\section*{Tension on the outer face of a cooled die}

\subsection*{Statement}

A die of thickness $h_d$ is bonded to a substrate of thickness $h_s$ with the larger thermal expansion coefficient, $\alpha_s>\alpha_d$. The pair is free of stress at one temperature and is then cooled by $\theta>0$. Let
\begin{equation}
m=\frac{h_s}{h_d},\qquad n=\frac{M_s}{M_d},\qquad \varepsilon_m=(\alpha_s-\alpha_d)\,\theta>0 ,
\label{eq:defs}
\end{equation}
where $M$ is the biaxial modulus, the ratio of stress to elastic strain when both are equal in the two in-plane directions and the normal stress is zero. For an isotropic layer $M=E/(1-\nu)$, with Young's modulus $E$ and Poisson ratio $\nu$. If both layers are isotropic with the same Poisson ratio, $n$ equals $E_s/E_d$.

Away from the edges, the outer face of the die is in tension if and only if
\begin{equation}
\boxed{\,n m^3<3m+2\,}
\label{eq:condition}
\end{equation}
With equality the face is free of stress, and with the opposite inequality it is compressed. The in-plane stress at the face, counted positive in tension, is
\begin{equation}
\sigma_{\mathrm{out}}=M_d\,\varepsilon_m\,\frac{nm\,(2+3m-nm^3)}{\Delta},
\qquad
\Delta=1+nm\,(4+6m+4m^2)+n^2m^4 .
\label{eq:stress}
\end{equation}
Every term of $\Delta$ is positive, so the bracket in the numerator fixes the sign. The amount of cooling and the expansion mismatch set the magnitude of the stress and leave the criterion unchanged.

\subsection*{Premises and conventions}

The layers have the same outline, uniform thickness and free edges, and no external load acts. The bond has zero thickness and does not slip. Both layers are linearly elastic, with constant moduli and expansion coefficients, and each has the same properties in all in-plane directions under equal biaxial strain. Temperature is uniform. Deflections are small enough for linear plate theory. Away from the edges the in-plane strain is the same in both directions, does not vary along the plate, and is linear in depth. The normal stress is zero.

The curvature $\kappa$ is positive when the outer face of the die is convex. With positive $\kappa$, bending stretches the outer face of the die relative to its mid-plane.

\subsection*{First derivation: forces and moments of the two layers}

Let the die carry a compressive force $N$ per unit width, acting at its mid-plane. Since the net force is zero, the substrate carries an equal tensile force at its own mid-plane. The two mid-planes are $(h_d+h_s)/2$ apart, so these forces form a couple. The bending moments of the layers about their own mid-planes balance it:
\begin{equation}
N\,\frac{h_d+h_s}{2}=\frac{\kappa}{12}\left(M_dh_d^3+M_sh_s^3\right).
\label{eq:moment}
\end{equation}
Solving for the mean compressive strain of the die gives
\begin{equation}
\frac{N}{M_dh_d}=\kappa h_d\,\frac{1+nm^3}{6(1+m)} .
\label{eq:mean}
\end{equation}

The stress at the outer face is the sum of the mean stress $-N/h_d$ and the bending stress $M_d\kappa h_d/2$. With Eq.~\eqref{eq:mean},
\begin{equation}
\sigma_{\mathrm{out}}
=M_d\kappa h_d\left[\frac12-\frac{1+nm^3}{6(1+m)}\right]
=M_d\kappa h_d\,\frac{2+3m-nm^3}{6(1+m)} .
\label{eq:sigmakappa}
\end{equation}
It remains to find the sign of $\kappa$. At the bonded interface the total strains of the layers agree:
\begin{equation}
-\alpha_d\theta-\frac{N}{M_dh_d}-\frac{\kappa h_d}{2}
=-\alpha_s\theta+\frac{N}{M_sh_s}+\frac{\kappa h_s}{2}.
\label{eq:compat}
\end{equation}
The interface is the inner face of the die, where positive curvature shortens the die relative to its mid-plane. It is also the upper face of the substrate, which the same curvature lengthens. Rearranged, the equation reads
\begin{equation}
\varepsilon_m=\frac{N}{M_dh_d}\left(1+\frac{1}{nm}\right)+\frac{\kappa h_d}{2}(1+m).
\label{eq:mismatch}
\end{equation}
By Eq.~\eqref{eq:mean}, $N$ is a positive multiple of $\kappa$. The right-hand side is therefore a positive multiple of $\kappa$, and $\varepsilon_m>0$ gives $\kappa>0$. Equation~\eqref{eq:sigmakappa} then proves condition~\eqref{eq:condition}.

For the magnitude, insert Eq.~\eqref{eq:mean} into Eq.~\eqref{eq:mismatch}:
\begin{equation}
\varepsilon_m=\kappa h_d\,
\frac{(1+nm)(1+nm^3)+3mn(1+m)^2}{6mn(1+m)} .
\end{equation}
Multiplying out the numerator gives $\Delta$, so that
\begin{equation}
\kappa h_d=\frac{6mn(1+m)}{\Delta}\,\varepsilon_m .
\label{eq:curvature}
\end{equation}
Substitution into Eq.~\eqref{eq:sigmakappa} yields Eq.~\eqref{eq:stress}.

\subsection*{Second derivation: minimum elastic energy}

Measure the depth $t$ from the outer face of the die, and measure all strains from the strain that a free die would have after cooling. On this scale the free strain is $f=0$ in the die, $0<t<h_d$, and $f=-\varepsilon_m$ in the substrate, $h_d<t<h_d+h_s$. The strain of the bonded pair is $s-\kappa t$, where $s$ is the elastic strain at the outer face. Hence $\sigma_{\mathrm{out}}=M_ds$.

An elastic strain $e$ that is equal in both in-plane directions stores the energy density $\tfrac12(Me\cdot e+Me\cdot e)=Me^2$. The energy per unit area is
\begin{equation}
U(s,\kappa)=\int_0^{h_d+h_s}M(t)\,\bigl[s-\kappa t-f(t)\bigr]^2\,dt .
\label{eq:energy}
\end{equation}
This is a strictly convex quadratic function of $s$ and $\kappa$, because a nonzero linear function cannot vanish throughout the thickness. Its minimum is the point where the first variation is zero. Thus, for every linear function $p(t)$,
\begin{equation}
\int_0^{h_d+h_s}M\,(s-\kappa t-f)\,p\,dt=0 .
\label{eq:variation}
\end{equation}

One choice of $p$ removes the curvature from the problem. Take $p=q-t$ and fix the depth $q$ by
\begin{equation}
\int_0^{h_d+h_s}M\,t\,(q-t)\,dt=0,
\qquad\text{so that}\qquad
q=\frac{\int M t^2\,dt}{\int M t\,dt} .
\label{eq:q}
\end{equation}
With $A=\int M(q-t)\,dt$, Eq.~\eqref{eq:variation} becomes
\begin{equation}
sA=-\varepsilon_mM_s\int_{h_d}^{h_d+h_s}(q-t)\,dt
=\varepsilon_mM_sh_s\left(h_d+\frac{h_s}{2}-q\right).
\label{eq:sA}
\end{equation}
The factor $A$ is positive. Indeed, expanding one factor of the square and using Eq.~\eqref{eq:q} gives
\begin{equation}
0<\int M(q-t)^2\,dt=q\int M(q-t)\,dt=qA,
\end{equation}
and $q>0$. The outer face is therefore in tension precisely when the mid-plane of the substrate lies deeper than $q$.

The integrals in Eq.~\eqref{eq:q} are
\begin{align}
\int Mt\,dt&=\frac{M_dh_d^2}{2}\,B,
& B&=1+nm(2+m),\\
\int Mt^2\,dt&=\frac{M_dh_d^3}{3}\,C,
& C&=1+nm(3+3m+m^2).
\end{align}
They give $q=2h_dC/(3B)$ and
\begin{equation}
h_d+\frac{h_s}{2}-q
=h_d\,\frac{3(2+m)B-4C}{6B}
=h_d\,\frac{2+3m-nm^3}{6B}.
\label{eq:depth}
\end{equation}
In the last step the terms without $n$ add to $2+3m$. The terms with $n$ add to
\begin{equation}
nm\left[3(2+m)^2-4(3+3m+m^2)\right]=-nm^3 .
\end{equation}
Since $B>0$, Eqs.~\eqref{eq:sA} and \eqref{eq:depth} prove condition~\eqref{eq:condition} again.

For the magnitude, use $\int M\,dt=M_dh_d(1+nm)$:
\begin{equation}
A=M_dh_d^2\,\frac{4(1+nm)C-3B^2}{6B}
=M_dh_d^2\,\frac{\Delta}{6B}.
\end{equation}
Dividing Eq.~\eqref{eq:sA} by $A$ and multiplying by $M_d$ reproduces Eq.~\eqref{eq:stress}.

\subsection*{What each route assumes}

Both routes use the premises listed above, including a strain linear in depth and a linear elastic law.

The first route takes three statements as its starting point: zero net force, zero net moment, and equal strains of the two layers at the interface. It needs no energy function. The sign of the outer stress follows from the two balances together with $\kappa>0$; the interface condition supplies this last sign.

The second route assumes that the elastic energy is the total potential energy, as holds here without external load, and that equilibrium is its minimum. Continuity at the interface is built into the single strain profile $s-\kappa t$. Zero net force and zero net moment are not separate premises: they follow from Eq.~\eqref{eq:variation} with $p=1$ and $p=t$. The sign of the outer stress is found without the curvature.

Neither route describes the edge zone. The side face of the die is free of traction, whereas Eqs.~\eqref{eq:mean} and \eqref{eq:curvature} require $N>0$ in the interior. The uniform state therefore cannot continue up to the side face.

\subsection*{Critical thickness ratio}

Condition~\eqref{eq:condition} can be written as
\begin{equation}
n<\frac{3}{m^2}+\frac{2}{m^3}.
\end{equation}
The right-hand side falls continuously from infinity to zero as $m$ grows. For each $n$ there is thus one critical ratio $m_c$, with tension for $m<m_c$ and compression for $m>m_c$. For $n\ge1$ it is
\begin{equation}
m_c=\left(\frac{1+\sqrt{1-1/n}}{n}\right)^{1/3}
+\left(\frac{1-\sqrt{1-1/n}}{n}\right)^{1/3}.
\label{eq:mc}
\end{equation}
To verify this, call the two terms $u$ and $v$. Then $u^3+v^3=2/n$ and $uv=1/n$, so $m_c^3=u^3+v^3+3uv\,m_c=(2+3m_c)/n$. Equal biaxial moduli, $n=1$, give $m_c=2$.

For $m\to\infty$ at fixed $n$, Eq.~\eqref{eq:stress} tends to $\sigma_{\mathrm{out}}=-M_d\varepsilon_m$. The very thick substrate then imposes its full extra contraction on the die.

\subsection*{Silicon die on a copper heat spreader}

Consider a (001)-oriented silicon die of thickness 0.5 mm on a copper spreader of thickness 2 mm, cooled by 100 K from the stress-free state. The model keeps the premises above, including the common outline and elastic copper.

\paragraph{Biaxial moduli.} For a (001) layer of a cubic crystal under equal in-plane strain $e$, zero normal stress requires the normal strain $-2C_{12}e/C_{11}$. The in-plane stress is then $Me$ with
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:biaxial}
\end{equation}
The compiled silicon values (Oses 2018) are $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa. They give $M_d=180$ GPa.

The spreader is modelled as an isotropic aggregate of randomly oriented copper grains. An isotropic solid with bulk modulus $K$ and shear modulus $G$ has $C_{11}=K+4G/3$ and $C_{12}=K-2G/3$, so Eq.~\eqref{eq:biaxial} becomes
\begin{equation}
M_s=\frac{18KG}{3K+4G}.
\end{equation}
For cubic grains $K=(C_{11}+2C_{12})/3$. The Voigt and Reuss bounds on the shear modulus are
\begin{equation}
G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.
\end{equation}
The model takes their arithmetic mean, the Hill average. The compiled copper values (Blaschke) are $C_{11}=168.3$ GPa, $C_{12}=121.2$ GPa and $C_{44}=75.7$ GPa. They lead to $M_s=195$ GPa and $n=1.08$.

\paragraph{Sign and size of the stress.} Equation~\eqref{eq:mc} gives $m_c=1.93$, whereas the thickness ratio is $m=4$. The outer face is therefore compressed. For the same spreader, the model die would have to be thicker than 1.04 mm for its outer face to be in tension.

The compiled expansion coefficients at 293 K (Kaye and Laby Online) are 2.6 ppm/K for silicon and 16.5 ppm/K for copper. Held constant over the cooling interval, they give $\varepsilon_m=0.139$\,\%. The mean stress in the die is $-109$ MPa, and bending adds $23.3$ MPa at the outer face. The sum is $\sigma_{\mathrm{out}}=-85.6$ MPa. The outer face is convex, since $\kappa>0$, and yet compressed: its convex shape does not by itself indicate tension.

The same die on thinner spreaders shows the change of sign:

\begin{center}
\begin{tabular}{ccccc}
\hline
$h_s$ (mm) & $m$ & $nm^3$ & $3m+2$ & $\sigma_{\mathrm{out}}$ (MPa)\\
\hline
0.5 & 1 & 1.08 & 5 & $61.3$\\
1 & 2 & 8.65 & 8 & $-3.95$\\
2 & 4 & 69.2 & 14 & $-85.6$\\
\hline
\end{tabular}
\end{center}

The modulus $M_s$ increases with $G$, so the Reuss and Voigt bounds confine $n$ to the interval from 0.961 to 1.19. Throughout this interval the thinnest spreader in the table gives tension and the thickest gives compression. For the middle one the two bounds give opposite signs, so its sign depends on the averaging rule chosen for copper.

The outer-face stress $\sigma_{\mathrm{out}}$ is plotted against the spreader thickness $h_s$ for the three averages of the copper shear modulus, with the silicon die held at 0.5 mm and the cooling at 100 K. As the spreader thickens from zero, the tension first rises to a maximum and then falls, turning into compression at $h_s=m_ch_d=0.966$ mm for the Hill average. The Voigt curve crosses zero at a smaller thickness and the Reuss curve at a larger one.

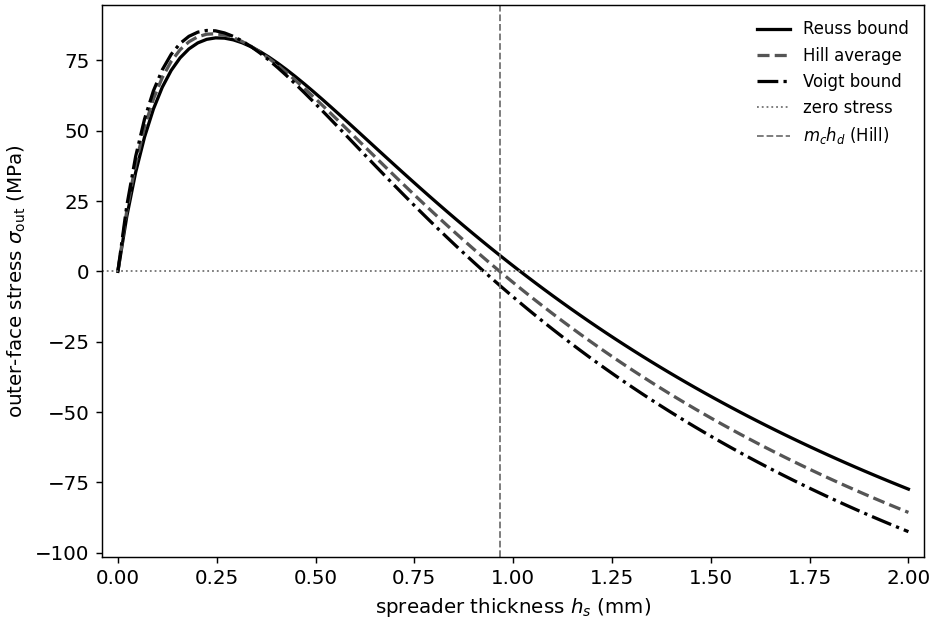

